How indium solubility in silicon responds to antimony and to other changes

The question

Silicon is annealed in contact with a source that holds the chemical potential of indium fixed. The silicon also contains antimony, a donor, at a fixed concentration. Indium is an acceptor. How does the equilibrium concentration of ionised indium change when one condition is altered: the antimony content, the sign of the co-dopant, the indium chemical potential, or the intrinsic carrier concentration?

Each change below is treated twice. Reasoning first gives the sign and limits on the size. The calculation then gives the value.

Premises and symbols

C_A is the concentration of ionised substitutional indium in equilibrium with the source. It is called the ionised solubility here. N_D is the concentration of antimony, all of it substitutional and ionised. The electron and hole concentrations are n and p, and n_i is the intrinsic carrier concentration at the annealing temperature T.

The carriers obey Boltzmann statistics, so n p = n_i². Indium is dilute, has one acceptor level E_A, and forms no pairs or clusters with antimony. Adding antimony does not alter the indium chemical potential μ. All concentrations refer to equilibrium at T.

Step 1: why the product C_A p is fixed

Let C_0 be the concentration of neutral substitutional indium. A neutral atom carries no charge, so its formation energy does not contain the Fermi level E_F. For a dilute dopant, C_0 is therefore set by T and μ, and at fixed T it is proportional to exp(μ/k_BT).

The ratio of ionised to neutral indium is

C_A/C_0 = (1/g) exp[(E_F − E_A)/k_BT],

where g is the degeneracy of the neutral state divided by that of the ionised state. The hole concentration is

p = N_V exp[(E_V − E_F)/k_BT],

where N_V is the effective density of states of the valence band and E_V is its edge. Multiplying the two expressions removes E_F:

C_A p = C_0 (N_V/g) exp[−(E_A − E_V)/k_BT] = K.

K does not depend on the antimony content. At fixed K, whatever lowers p raises C_A by the reciprocal factor. The neutral concentration C_0 stays the same when antimony is added, so the total indium solubility C_0 + C_A rises by the same amount as C_A.

It is useful to name the ionised solubility at p = n_i:

C_i = K/n_i.

With E_i denoting the Fermi level at which p = n = n_i, the law becomes

C_A = C_i exp[(E_F − E_i)/k_BT].

At fixed C_i and T, a higher Fermi level relative to E_i means a higher ionised solubility.

Step 2: charge neutrality fixes p

Positive and negative charges balance:

p + N_D = n + C_A.

Insert n = n_i²/p and C_A = K/p, then multiply by p:

p² + N_D p − Q = 0, with Q = K + n_i².

The product of the two roots is −Q, so one root is positive and one is negative. The positive root is the hole concentration:

p = (S − N_D)/2, with S = √(N_D² + 4Q).

The ionised solubility is K/p. Since (S − N_D)(S + N_D) = 4Q, it can be written in two ways:

C_A = K/p = K (N_D + S)/(2Q).

The second form shows directly that C_A grows with N_D.

Step 3: the response to a small change in antimony

Differentiating the second form with respect to N_D at fixed K and n_i gives

dC_A/dN_D = K (1 + N_D/S)/(2Q) = C_A/S.

The ratio N_D/S rises from 0 towards 1 as antimony is added. The slope therefore rises from K/(2Q) towards K/Q. Because Q exceeds K, the slope stays below 1: each added antimony atom brings in less than one ionised indium atom. The rest of the added donor charge is balanced by more electrons and fewer holes.

There is also a simple marker. At N_D = C_i, the neutrality condition is met by p = n = n_i and C_A = C_i. Above this antimony content the crystal is n-type and C_A exceeds C_i. Below it the crystal is p-type and C_A is less than C_i.

The reference state

The temperature is 1200 K and the antimony concentration is 2 × 10¹⁹ cm⁻³. The model uses an assumed intrinsic concentration n_i = 5 × 10¹⁸ cm⁻³ and an assumed intrinsic solubility C_i = 2 × 10¹⁸ cm⁻³. The results that follow are those of this model, not measured solubilities of indium in silicon.

The inputs give K = 1.00 × 10³⁷ cm⁻⁶ and Q = 3.50 × 10³⁷ cm⁻⁶. Then:

S = 2.32 × 10¹⁹ cm⁻³
p = 1.62 × 10¹⁸ cm⁻³
n = 1.54 × 10¹⁹ cm⁻³
C_A = 6.18 × 10¹⁸ cm⁻³

The antimony concentration exceeds C_i, so the reference crystal is n-type. Each change below starts from this state.

Change 1: the antimony concentration is doubled

Reasoning. More donors raise the Fermi level and lower p, so C_A rises. Doubling N_D less than doubles S, because the term 4Q under the root stays fixed. The sum N_D + S therefore less than doubles, and so does C_A.

The slope gives closer limits. It increases with N_D, so the gain must exceed the starting slope times the added antimony. It must also stay below K/Q times the added antimony. These limits are 5.32 × 10¹⁸ cm⁻³ and 5.71 × 10¹⁸ cm⁻³.

Calculation. With N_D doubled in the formula, p falls to 8.57 × 10¹⁷ cm⁻³ and C_A rises to 1.17 × 10¹⁹ cm⁻³. The gain is 5.50 × 10¹⁸ cm⁻³, between the two limits. The solubility is multiplied by 1.89.

Change 2: the antimony is removed

Reasoning. Without donors, the Fermi level falls, p rises and C_A falls. The slope between zero antimony and the reference state lies between K/(2Q) and the reference slope C_A/S. Multiplying these slopes by N_D shows that the loss lies between 2.86 × 10¹⁸ cm⁻³ and 5.32 × 10¹⁸ cm⁻³.

Calculation. At N_D = 0 the quadratic gives p = √Q, hence

C_A(0) = K/√Q = 1.69 × 10¹⁸ cm⁻³.

The loss is 4.49 × 10¹⁸ cm⁻³. Put the other way, the reference antimony content multiplies the ionised solubility by

G = C_A(N_D)/C_A(0) = 3.65.

The Fermi level, measured from the valence band edge, falls by k_BT ln G = 134 meV when the antimony is removed.

The value C_A(0) is less than C_i. Dissolved indium itself supplies holes, and these holes limit its own ionised solubility.

Change 3: antimony is replaced by the same concentration of boron

Reasoning. Take the boron as substitutional, fully ionised and fixed in concentration. It is an acceptor, so its charge enters neutrality with the opposite sign to antimony. The formula still applies with N_D replaced by −N_D. Boron raises p, so the ionised indium solubility must fall below even its value without a co-dopant.

The size follows from a symmetry. The hole concentrations with antimony and with boron are (S − N_D)/2 and (S + N_D)/2. Their product is Q. Therefore

C_A(N_D) C_A(−N_D) = K²/Q = [C_A(0)]².

Boron suppresses C_A by the same factor G by which antimony enhances it. Replacing antimony with boron thus divides C_A by G².

Calculation. With boron, C_A is 4.63 × 10¹⁷ cm⁻³. The replacement lowers the ionised indium solubility by a factor of 13.4.

On a logarithmic scale, the antimony and boron curves are mirror images about the value without a co-dopant. They show C_A against the co-dopant concentration, with n_i held at 5 × 10¹⁸ cm⁻³ and C_i at 2 × 10¹⁸ cm⁻³. The gap between them at the vertical line is the factor G² for the reference concentration.

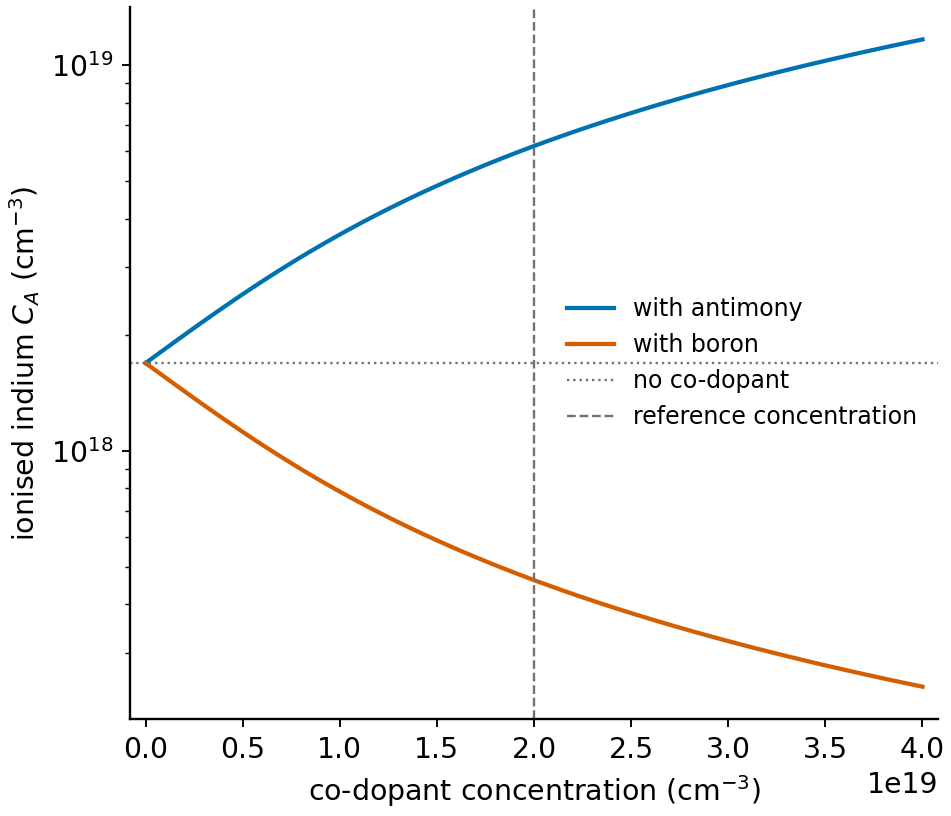

Change 4: the indium chemical potential is raised until K doubles

Reasoning. At fixed T, K is proportional to C_0 and hence to exp(μ/k_BT). Doubling K requires an increase in μ of k_BT ln 2 = 71.7 meV.

More indium enters, but it also brings acceptor charge, which raises p. Since C_A = K/p, the ionised solubility grows by a factor below 2. A lower limit follows from C_A = K(N_D + S)/(2Q). K doubles, Q becomes Q + K, and S increases. Leaving out the increase in S gives

new C_A/old C_A > 2Q/(Q + K) = 1.56.

Calculation. The new value is C_A = 9.80 × 10¹⁸ cm⁻³, a factor of 1.59 above the reference.

Does antimony make this response stronger or weaker? The quadratic gives dp/dK = 1/S at fixed N_D and n_i. The fractional response is therefore

d ln C_A/d ln K = 1 − K/(pS).

Because S = 2p + N_D, the product pS equals p² + Q. Antimony lowers p, which makes K/(p² + Q) larger and the fractional response smaller. This holds at every K, so it also holds for a doubling of K. Without antimony, the same doubling multiplies C_A by 1.76. Antimony raises the amount of ionised indium, but it weakens the fractional response to a stronger indium source.

Change 5: the intrinsic carrier concentration is doubled

This change needs a statement of what else stays fixed. Two cases at the same temperature show why. In both, the neutral concentration C_0, the level E_A, the degeneracy ratio g and the effective densities of states stay unchanged.

Case A: the conduction band edge moves down while the valence band edge stays in place. Then K is fixed. Because n_i² is proportional to exp(−E_g/k_BT), where E_g is the band gap, doubling n_i requires the gap to shrink by k_BT ln 4 = 143 meV.

Case B: the gap shrinks by the same amount, but half the shift comes from each band edge. The valence band edge moves up by k_BT ln 2, so K doubles together with n_i. Now C_i = K/n_i is fixed.

Reasoning for case A. A larger n_i raises Q and therefore p. Since K is fixed, C_A falls. To limit the size, write p = 2Q/(N_D + S). The new Q is K + 4n_i², which is less than four times the old Q, while S increases. Thus p rises by a factor below 4, and C_A retains more than one quarter of its old value.

Calculation for case A. The new value is C_A = 2.23 × 10¹⁸ cm⁻³, which is 0.360 times the reference.

Reasoning for case B. Let x = C_A/C_i, which also equals n/n_i. Neutrality becomes

N_D = n_i (x − 1/x) + C_i x.

The reference crystal is n-type, so x is greater than 1 and the bracket is positive. If n_i rises while N_D and C_i stay fixed, x must fall to keep the equation balanced. C_A therefore falls. The new Q is 2(K + 2n_i²), again less than four times the old Q, so p rises by a factor below 4. K has doubled, so C_A retains more than one half of its old value.

Calculation for case B. The new value is C_A = 4.14 × 10¹⁸ cm⁻³, which is 0.670 times the reference.

The sign is the same in both cases, but the size differs. In each case the larger population of thermal carriers makes the fixed antimony charge less effective in moving the Fermi level away from E_i.

Change 6: the target solubility is doubled

The question can also be reversed. How much antimony is needed to double C_A at fixed K and n_i?

Reasoning. Solving neutrality for the donor concentration gives

N_D = C_A (1 + n_i²/K) − K/C_A.

The first term doubles when C_A doubles. The subtracted term is halved instead of doubled. The required antimony concentration must therefore more than double. This agrees with Change 1, where doubling the antimony fell short of doubling C_A.

Calculation. The target is C_A = 1.24 × 10¹⁹ cm⁻³. It requires N_D = 4.24 × 10¹⁹ cm⁻³, or 2.12 times the reference antimony concentration.

A procedure for further changes

First decide whether the change alters N_D, K, n_i or more than one of them. Next find the direction in which p moves. If K is fixed, C_A moves in the opposite direction by the reciprocal factor. If K changes, compare its factor with that of p, because C_A = K/p. Finally, solve the neutrality equation for the value. Under the stated premises, this procedure gives both the sign and the size of the response.